# Appendix: Capacitance of a conformal non-circular gate-all-around cell

**Conventions.** The cell is a long cylinder of convex cross-section, and all fields are two-dimensional. The channel surface is an equipotential at voltage $V$. It is a simple closed curve of perimeter $P$ with a continuous tangent, arc length $s$ and piecewise continuous curvature $\kappa(s)\ge 0$. A charge-free dielectric of uniform permittivity $\varepsilon$ fills the region between this curve and the gate, which lies at distance $t$ along the outward normals and is held at zero potential. The field $E$ is counted positive outward, and $C'$ is the capacitance per unit length of cylinder.

## Problem 1. Geometry of a conformal layer

Find the area element of the dielectric and the perimeter of the gate surface.

**Solution.** Let $\mathbf r(s)$ trace the channel counterclockwise, with unit tangent $\mathbf T$ and outward normal $\mathbf N$. Then $d\mathbf N/ds=\kappa\mathbf T$. A point of the dielectric is $\mathbf r(s)+n\mathbf N(s)$ with $0\le n\le t$, and its displacement is

$$d\mathbf x=(1+\kappa n)\,\mathbf T\,ds+\mathbf N\,dn .$$

The coordinates are orthogonal, and $dA=(1+\kappa n)\,ds\,dn$. Because the curve is convex, outward normals do not cross and each point is counted once.

The tangent turns through one full revolution, so

$$\oint\kappa\,ds=2\pi .$$

The gate perimeter is therefore

$$P_{\rm g}=\oint(1+\kappa t)\,ds=P+2\pi t ,$$

whatever the shape.

## Problem 2. Local field at the channel

For smooth $\kappa(s)$, find $E$ at the channel surface through second order in $\kappa t$. Assume that the potential has an expansion in powers of $t$ with coefficients smooth in $s$ and $\nu=n/t$.

**Solution.** Write the potential as $V\varphi(s,\nu)$. Laplace's equation in the coordinates of Problem 1, multiplied by $t^2(1+\kappa t\nu)$, is

$$\partial_\nu\!\left[(1+\kappa t\nu)\,\partial_\nu\varphi\right]+t^2\,\partial_s\!\left[\frac{\partial_s\varphi}{1+\kappa t\nu}\right]=0,$$

with $\varphi=1$ at $\nu=0$ and $\varphi=0$ at $\nu=1$. Insert $\varphi=\varphi_0+t\varphi_1+t^2\varphi_2+\dots$

- Order $t^0$: $\partial_\nu^2\varphi_0=0$, so $\varphi_0=1-\nu$.
- Order $t^1$: $\partial_\nu^2\varphi_1=-\partial_\nu(\kappa\nu\,\partial_\nu\varphi_0)=\kappa$. With zero boundary values, $\varphi_1=\kappa(\nu^2-\nu)/2$.
- Order $t^2$: $\varphi_0$ does not depend on $s$, so the tangential term drops out. Then $\partial_\nu^2\varphi_2=-\partial_\nu(\kappa\nu\,\partial_\nu\varphi_1)$, and zero boundary values give $\varphi_2=\kappa^2(\nu+3\nu^2-4\nu^3)/12$.

The field at the channel is $E=-(V/t)\,\partial_\nu\varphi$ at $\nu=0$:

$$E(s)=\frac{V}{t}\left[1+\frac{\kappa t}{2}-\frac{\kappa^2t^2}{12}+O(t^3)\right].$$

Derivatives of $\kappa$ first enter at order $t^3$, since $\varphi_1$ is the first coefficient that depends on $s$.

## Problem 3. The shape-independent term

Obtain $C'$ for the smooth channel of Problem 2, and identify the first term that distinguishes shapes of equal perimeter.

**Solution.** By Gauss's law the channel carries the charge $\varepsilon\oint E\,ds$ per unit length. Division by $V$ gives

$$\frac{C'}{\varepsilon}=\frac1t\oint\left[1+\frac{\kappa t}{2}-\frac{\kappa^2t^2}{12}\right]ds+O(t^2).$$

The linear term contains the total turning $2\pi$, hence

$$\boxed{\frac{C'}{\varepsilon}=\frac{P}{t}+\pi-\frac{t}{12}\oint\kappa^2\,ds+O(t^2)}$$

The first curvature correction is $\pi$ for every shape. The next term depends on shape. By the Cauchy–Schwarz inequality,

$$(2\pi)^2=\left(\oint\kappa\,ds\right)^2\le P\oint\kappa^2\,ds ,$$

with equality for constant $\kappa$. At fixed $P$ and $t$, the circle thus has the largest $C'$ through order $t$.

## Problem 4. Bounds that allow jumps in curvature

A side joined to a circular arc has a continuous tangent but a jump in $\kappa$, so the smoothness premise of Problem 2 fails. Show that, under the opening conventions alone,

$$\oint\frac{\kappa\,ds}{\ln(1+\kappa t)}\;\le\;\frac{C'}{\varepsilon}\;\le\;\frac Pt+\pi ,$$

where the integrand is $1/t$ wherever $\kappa=0$. Then bound the distance between the two sides.

**Solution.** *Upper bound.* Let $\phi$ be the true potential. Equating two forms of the stored energy gives $C'V^2=\varepsilon\int|\nabla\phi|^2dA$. By Dirichlet's principle, any trial potential with the same boundary values has at least this energy. Take $\psi=V(1-n/t)$:

$$\frac{C'}{\varepsilon}\le\frac1{t^2}\oint\!\int_0^t(1+\kappa n)\,dn\,ds=\frac Pt+\frac12\oint\kappa\,ds=\frac Pt+\pi .$$

*Lower bound.* Let $\mathbf G$ be a divergence-free field in the dielectric, with flux $\Phi$ per unit length leaving the channel. Integration by parts gives $\int\mathbf G\cdot(-\nabla\phi)\,dA=V\Phi$. The Cauchy–Schwarz inequality then yields

$$V^2\Phi^2\le\int G^2dA\int|\nabla\phi|^2dA=\frac{C'V^2}{\varepsilon}\int G^2dA .$$

Choose $\mathbf G=\mathbf N\,g(s)/(1+\kappa n)$ with $g=\kappa/\ln(1+\kappa t)$. This field is divergence-free. A jump of $g$ creates no source, because $\mathbf G$ has no component across the normal line where the jump occurs. Its flux is $\Phi=\oint g\,ds$, and

$$\int G^2dA=\oint g^2\,\frac{\ln(1+\kappa t)}{\kappa}\,ds=\oint g\,ds .$$

Hence $C'/\varepsilon\ge\Phi^2/\int G^2dA=\oint g\,ds$.

*Distance between the bounds.* Define

$$q(x)=\frac{x}{\ln(1+x)}=\int_0^1(1+x)^u\,du ,$$

so that $g=q(\kappa t)/t$. Here $q(0)=1$ and $q'(0)=1/2$. For $x\ge0$,

$$q''(x)=-\int_0^1u(1-u)(1+x)^{u-2}du\ge-\int_0^1u(1-u)\,du=-\frac16 .$$

Taylor's theorem gives $q(x)\ge1+x/2-x^2/12$. Therefore

$$0\le\frac Pt+\pi-\frac{C'}{\varepsilon}\le\frac{t}{12}\oint\kappa^2\,ds .$$

The constant $\pi$ thus survives jumps in curvature, and $P/t+\pi$ never underestimates $C'/\varepsilon$.

## Problem 5. Dimensions measured at the hole wall

The gate surface is the wall of an etched hole, and the dielectric lines it inward. Express the two leading terms through the hole perimeter $P_{\rm g}$.

**Solution.** Problem 1 gives $P=P_{\rm g}-2\pi t$. Substitution yields

$$\frac Pt+\pi=\frac{P_{\rm g}}t-\pi=\frac{P_{\rm m}}t,\qquad P_{\rm m}=P+\pi t ,$$

where $P_{\rm m}$ is the perimeter of the curve midway through the dielectric. The correction is $+\pi$ when the perimeter is taken at the channel and $-\pi$ when it is taken at the hole wall.

## Problem 6. A rounded-square hole

A hole has four straight sides joined by quarter-circle corners of radius $R_{\rm g}=$ 20 nm. It is lined with $t=$ 8 nm of oxide, and the channel surface is the inner face of that oxide. The model assumes a hole width $w=$ 100 nm between opposite sides and a relative permittivity of 3.9. Find $C'$ and the mean field at the channel.

**Solution.** The inner corners are concentric with the outer ones and have radius $r=R_{\rm g}-t=$ 12 nm. The straight parts have total length $L=4(w-2R_{\rm g})=$ 240 nm on both surfaces. The perimeters are

$$P=L+2\pi r,\qquad P_{\rm g}=L+2\pi R_{\rm g},$$

or 315.4 nm at the channel and 365.7 nm at the hole wall.

The curvature is zero on the sides and $1/r$ on the arcs, whose total length is $2\pi r$. Problem 4 becomes

$$\frac Lt+\frac{2\pi}{\ln(1+t/r)}\le\frac{C'}{\varepsilon}\le\frac Pt+\pi .$$

| Expression for $C'/\varepsilon$ | Value |
|---|---|
| Planar, channel perimeter: $P/t$ | 39.42 |
| Lower bound | 42.30 |
| Upper bound: $P/t+\pi$ | 42.57 |
| Planar, hole perimeter: $P_{\rm g}/t$ | 45.71 |

Both planar expressions lie outside the bounds, one on each side. The corrected expression $P/t+\pi$ exceeds the true value by at most 0.63 % of the lower bound.

The oxide thickness $t$ is varied in the figure at fixed $R_{\rm g}=$ 20 nm and $w=$ 100 nm, and each expression for $C'/\varepsilon$ is shown by its relative deviation from $P/t+\pi$. The two planar expressions depart from zero by equal amounts in opposite directions as the oxide thickens. The true value lies between the lower bound and the zero line, a gap that is narrow for thin oxide and widens as the inner corner radius shrinks.

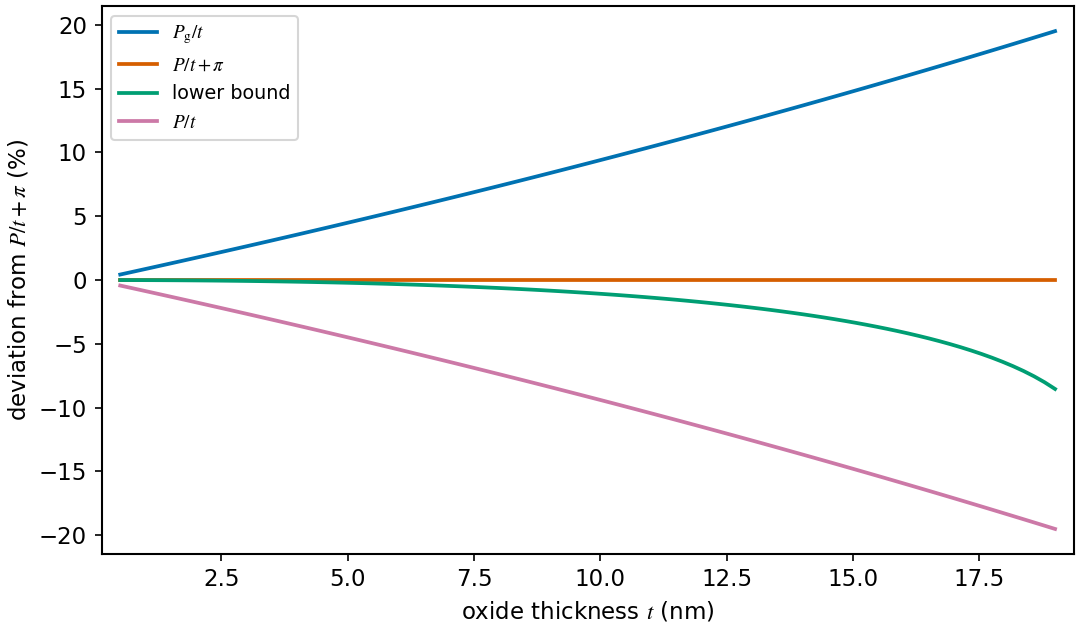

With the assumed permittivity, $C'$ lies between 1.461 × 10⁻⁹ F/m and 1.470 × 10⁻⁹ F/m.

The mean field at the channel is $\bar E=VC'/(\varepsilon P)$. In units of $V/t$ it lies between 1.073 and 1.080. This average needs no local field expansion, so the curvature jumps at the ends of the arcs do not affect its validity.

For comparison, a circular channel with the same $P$ and $t$ has

$$\frac{C'}{\varepsilon}=\frac{2\pi}{\ln(1+2\pi t/P)} ,$$

which equals 42.49. It lies between the same two bounds. The circle and the rounded square share the terms $P/t+\pi$, and their capacitances differ by no more than the distance between the bounds.